NOTES IN THE MARGIN: LANDAU-ZENER RATE AT A MINIMUM-ENERGY CROSSING POINT

The line being annotated

A reactant surface U_R and a product surface U_P of different spin cross and are coupled by a constant V. With

P = exp[−2πV²/(ħv|ΔF|)],  P_hop = (1 − P)(1 + P),

k(E) = [1/(hρ_R(E))] ∫ P_hop(e) ρ_X(E − E_X − e) de,

the thermal rate for weak coupling is

k Z_R = √(2πμ/(βħ²)) · V²/(ħ|ΔF|) · Z_X exp(−βE_X).

Here β = 1/(k_B T), and E_X is the energy of the crossing point. The coordinate x is normal to the crossing seam and has mass μ and speed v; e = μv²/2 is the energy in it at the crossing. ΔF is the difference of the two forces along x. ρ_R and Z_R are the density of states and the partition function of the reactant, ρ_X and Z_X those of the seam, which lacks the coordinate x. E, E_X and Z_R share one energy zero; ρ_X and Z_X count energy from E_X.

Note 1. The premises

(a) Motion along x is classical. During a passage v, V and ΔF are constant, and this is assumed for every e > 0. For e < 0 there is no hop.
(b) Near the seam the energy separates into E_X, e and the energy of the seam modes. V and ΔF have the same values along the whole seam.
(c) A reactant that crosses the seam without hopping turns round and crosses it once more at the same speed. The passages are far enough apart in time for each to be treated as complete, and the phase between them averages out.
(d) The first hop counts as reaction.
(e) The reactant states are populated statistically: uniformly at fixed E, and with Boltzmann weights at fixed T.

Note 2. Why the minimum of the seam, and which μ?

Let D = U_R − U_P. The seam is D = 0. Minimising U_R on it with a Lagrange multiplier λ gives

∇U_R + λ∇D = 0.

So ∇U_R is parallel to ∇D, and so is ∇U_P = ∇U_R − ∇D. Both forces lie along the seam normal, so the seam modes have no linear energy term.

For the quadratic term of the seam modes, move on the seam by δ + η, with δ tangent and η of second order. Staying on D = 0 requires

∇D·η + ½ δᵀ(∇²D)δ = 0.

The change of U_R to second order is then

½ δᵀ(∇²U_R)δ + ∇U_R·η = ½ δᵀ(∇²U_R + λ∇²D)δ,

because ∇U_R = −λ∇D. This matrix, projected on the tangent space in mass-weighted coordinates, gives the harmonic seam frequencies that enter ρ_X.

The mass μ is a matter of scaling. In mass-weighted coordinates q = √m · (Cartesian coordinate) the kinetic energy is ½|dq/dt|². Let g = |∇_q D|, so that

g² = Σ_i |∇_i D|²/m_i,

with the sum over atoms. If q_n is the normal coordinate, setting x = q_n/√μ gives kinetic energy ½μ(dx/dt)² and |ΔF| = √μ · g. Therefore

√μ/|ΔF| = 1/g,

and any positive μ gives the same rate, provided ΔF is taken along the correspondingly scaled x.

Note 3. Which V, when one partner is a triplet?

Take three degenerate triplet sublevels T_m with couplings V_m = ⟨T_m|H|S⟩ to the singlet S. Define

V² = Σ_m |V_m|²,  |B⟩ = Σ_m V_m|T_m⟩/V.

Then ⟨B|H|S⟩ = V. A triplet combination orthogonal to B has no coupling to S. With the V_m constant, the four-level crossing is thus a two-level crossing of S and B plus two uncoupled levels.

For a singlet reactant the hop probability is the two-level one with this V. For a triplet reactant the sum of hop probabilities over the three sublevels is that same value. Hence ρ_X is counted without spin degeneracy, while ρ_R and Z_R include the spin degeneracy of the reactant: one for a singlet, three for a triplet.

Note 4. Where the exponent of P comes from

During one passage D changes linearly in time, at the rate v|ΔF|. Put α = v|ΔF|/ħ. Let a and b be the amplitudes on the initial and the other diabatic surface, with their dynamical phases removed and V chosen real:

iħ da/dt = V b exp(iαt²/2),  iħ db/dt = V a exp(−iαt²/2).

If D changes in the opposite sense, the pair (a*, −b*) solves the corresponding equations, so the probabilities are the same. Differentiating the first equation and eliminating b gives

d²a/dt² − iαt da/dt + (V/ħ)² a = 0.

Set z = iαt²/2 and δ = V²/(2ħ²α). This turns the equation into Kummer's equation. With M the confluent hypergeometric function,

a = A M(iδ, ½, z) + B t M(½ + iδ, 3/2, z).

For large |z| at arg z = π/2, the standard asymptotic form is

M(c, d, z) → Γ(d)(−z)^(−c)/Γ(d − c) + Γ(d) e^z z^(c−d)/Γ(c),  with −z = |z| exp(−iπ/2).

The system starts on the initial surface, so b → 0 and da/dt → 0 as t → −∞. In da/dt the terms that survive at large |t| are those with e^z. Their sum at negative t vanishes if

B = A √(2α) exp(iπ/4) Γ(½ + iδ)/Γ(iδ).

In a itself the terms without e^z survive. Apart from a common factor of equal modulus at both ends,

a(±∞) ∝ A/Γ(½ − iδ) ± B exp(iπ/4)/[√(2α) Γ(1 − iδ)].

Insert B and use the two reflection formulas

Γ(iδ)Γ(1 − iδ) = π/(i sinh πδ),  Γ(½ + iδ)Γ(½ − iδ) = π/cosh πδ.

The result is a(±∞) ∝ 1 ∓ tanh πδ, and so

|a(+∞)/a(−∞)|² = [(1 − tanh πδ)/(1 + tanh πδ)]² = exp(−4πδ) = exp[−2πV²/(ħv|ΔF|)].

This is P. It is the probability of staying on the initial diabatic surface, with its spin unchanged. The probability of a change of spin in one passage is 1 − P.

Note 5. What exactly does (1 − P)(1 + P) count?

The first passage hops with probability 1 − P. With probability P it does not, and the return passage then hops with probability 1 − P. By premises (c) and (d),

P_hop = (1 − P) + P(1 − P) = (1 − P)(1 + P) = 1 − P².

This is the probability of at least one hop in two passages. Following the motion beyond the first hop changes the count. Write q = 1 − P and keep the phases averaged.

If the forces on the two surfaces have opposite directions, a hop on the return passage leads up the product surface. The system turns there and meets the crossing again. Let w be the probability of finally forming product, given that the system is about to make its return passage on U_R. It must hop (q); then it either stays on U_P (P) or hops back (q) and faces another return passage:

w = q(P + qw),  so w = qP/(1 − q²) = q/(1 + q).

The total is q + Pw = 2q/(1 + q).

If the forces have the same direction, a system that hops on the first passage also turns and crosses again. Product then requires one hop and one stay, in either order, with total 2q(1 − q).

The three counts are

1 − P² = 2q − q²,
2q/(1 + q) = 2q − 2q² + …,
2q(1 − q) = 2q − 2q².

They share the leading term 2q. The weak-coupling rate therefore does not depend on premise (d).

Note 6. Where the 1/h in k(E) comes from, and why the flux is not doubled

A cell dx dp of the normal coordinate holds dx dp/h states. In a time dt, the systems with momentum p > 0 that cross the seam come from a strip of width v dt. At total energy E the seam modes have energy E − E_X − e, so the number of states crossing upward per unit time and per unit energy is

∫₀^∞ (dp/h) v ρ_X(E − E_X − e) = (1/h) ∫ ρ_X(E − E_X − e) de,

since v dp = de. The integral over e runs from 0 to E − E_X. Each upward crossing starts one round trip, and P_hop is the hop probability of the whole round trip. The return passage is already inside P_hop and must not be counted again in the flux. Weighting with P_hop and dividing by ρ_R(E) gives the stated k(E).

Note 7. The thermal average, before any expansion

By premise (e),

k Z_R = ∫ k(E) ρ_R(E) exp(−βE) dE.

The factor ρ_R cancels. Replace E by ε = E − E_X − e. The double integral over e > 0 and ε > 0 then factorises:

k Z_R = (1/h) exp(−βE_X) · ∫₀^∞ ρ_X(ε) exp(−βε) dε · ∫₀^∞ P_hop(e) exp(−βe) de.

The middle integral is Z_X. With v = √(2e/μ), the exponent of P becomes −√(e_c/e), where

e_c = 2π²μV⁴/(ħ²ΔF²) = 2π²V⁴/(ħ²g²).

Put s = βe_c and u = βe. Then

k Z_R = (k_B T/h) K(s) Z_X exp(−βE_X),

K(s) = ∫₀^∞ exp(−u) [1 − exp(−2√(s/u))] du.

As s → ∞ the bracket tends to 1 for every u > 0, so K → 1 by dominated convergence, and the rate becomes that of transition-state theory with the seam as dividing surface.

Note 8. May one expand, although v → 0 makes the exponent diverge?

For small V one wants to replace 1 − exp(−y) by y, with y = 2√(s/u). At small u this y is large, however small s is. Two inequalities settle the matter. For y > 0, exp(−y) ≥ 1 − y and exp(y) ≥ 1 + y give

y/(1 + y) ≤ 1 − exp(−y) ≤ y.

The upper bound integrates to

K(s) ≤ 2√s ∫₀^∞ u^(−1/2) exp(−u) du = 2√(πs).

The lower bound, divided by 2√(πs), gives

K(s)/[2√(πs)] ≥ (1/√π) ∫₀^∞ exp(−u)/(√u + 2√s) du.

As s decreases to zero this integrand rises to exp(−u)/√u, whose integral is √π. By monotone convergence the lower bound tends to 1. Hence

K(s)/[2√(πs)] → 1 as s → 0,

and the weak-coupling rate is an upper bound to the rate with the full P_hop.

The plot below shows K(s), which depends on s alone, with its weak-coupling form 2√(πs) and its transition-state limit 1. The full K follows the weak-coupling form at small s, then bends away below it and levels off towards 1. The two limiting forms meet at s = 1/(4π) = 0.080, where the full K is only 0.53.

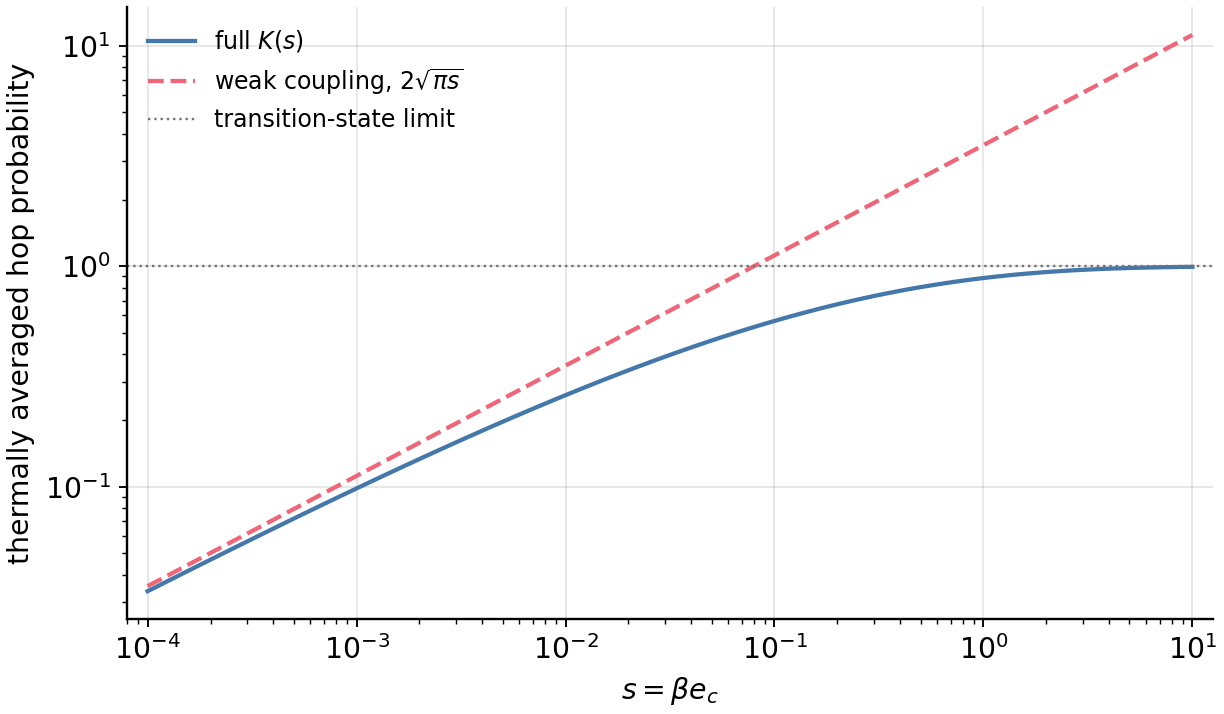

Note 9. Collecting the factors

The leading hop probability is

P_hop → 2 · 2πV²/(ħv|ΔF|) = [4πV²/(ħ|ΔF|)] √(μ/(2e)).

Since ∫₀^∞ e^(−1/2) exp(−βe) de = √(π/β),

(1/h) ∫₀^∞ P_hop exp(−βe) de = [1/(2πħ)] · [4πV²/(ħ|ΔF|)] · √(πμ/(2β)) = √(2πμ/(βħ²)) · V²/(ħ|ΔF|).

Multiplication by Z_X exp(−βE_X) gives the result:

k Z_R = √(2πμ/(βħ²)) · V²/(ħ|ΔF|) · Z_X exp(−βE_X).

Note 10. A second route to the factor of two

Fermi's golden rule with classical motion along x gives

k Z_R = (2πV²/ħ) Z_X ∫∫ (dx dp/h) exp[−β(p²/(2μ) + U_R(x))] δ(D(x)).

Near the crossing |dD/dx| = |ΔF|, so the x integral is exp(−βE_X)/|ΔF|. The momentum integral is √(2πμ/β). Their product with 2πV²/(ħh) is again √(2πμ/(βħ²)) V²/(ħ|ΔF|). The momentum integral covers both signs of p, that is, both passages. Keeping one passage would halve the rate.

Note 11. Numbers for two model dihydrides

Take two model molecules with the atomic masses of CH₂ and SiH₂: 1.008 amu for H, 12.011 amu for C and 28.085 amu for Si. All other molecular parameters are assumed, so the rates are those of the models. The reactant is assumed to be a singlet that crosses to a triplet as the bond angle θ opens, and D is assumed to depend on θ alone.

For two equal bonds of length r, unit vectors u₁ and u₃ along the bonds, and central mass M, the gradients of θ at the two H atoms are

s₁ = (u₁ cos θ − u₃)/(r sin θ),  s₃ = (u₃ cos θ − u₁)/(r sin θ).

Each has length 1/r, and s₁·s₃ = −cos θ/r². Translation leaves θ unchanged, so the gradient at the central atom is −(s₁ + s₃). Hence

g² = (dD/dθ)² G,  G = (1/r²)[2/m_H + 2(1 − cos θ)/M].

Assumed for both models: crossing angle 120°, dD/dθ = 2 eV per radian, E_X = 0.3 eV above the lowest reactant level, and a harmonic bending quantum ħω = 100 meV. The stretching and rotational partition functions are assumed equal at the seam and in the reactant, so that

Z_X/Z_R = 1 − exp(−βħω).

Assumed separately: r = 1.1 Å and V = 1.5 meV for the CH₂ model, r = 1.5 Å and V = 6 meV for the SiH₂ model. The temperature is 700 K, which gives Z_X/Z_R = 0.809.

CH₂ model:
G = 1.85 amu⁻¹ Å⁻²
s = 5.37 × 10⁻⁸
weak-coupling rate k = 6.71 × 10⁷ s⁻¹
K(s)/[2√(πs)] = 0.9978
rate with the full P_hop = 6.69 × 10⁷ s⁻¹

SiH₂ model:
G = 0.929 amu⁻¹ Å⁻²
s = 2.73 × 10⁻⁵
weak-coupling rate k = 1.51 × 10⁹ s⁻¹
K(s)/[2√(πs)] = 0.9693
rate with the full P_hop = 1.47 × 10⁹ s⁻¹

The ratio of the weak-coupling rates, SiH₂ model to CH₂ model, is 22.6. It is the product of the coupling factor (V_Si/V_C)² = 16 and the kinematic factor g_C/g_Si = 1.41, because all other factors are equal in the two models.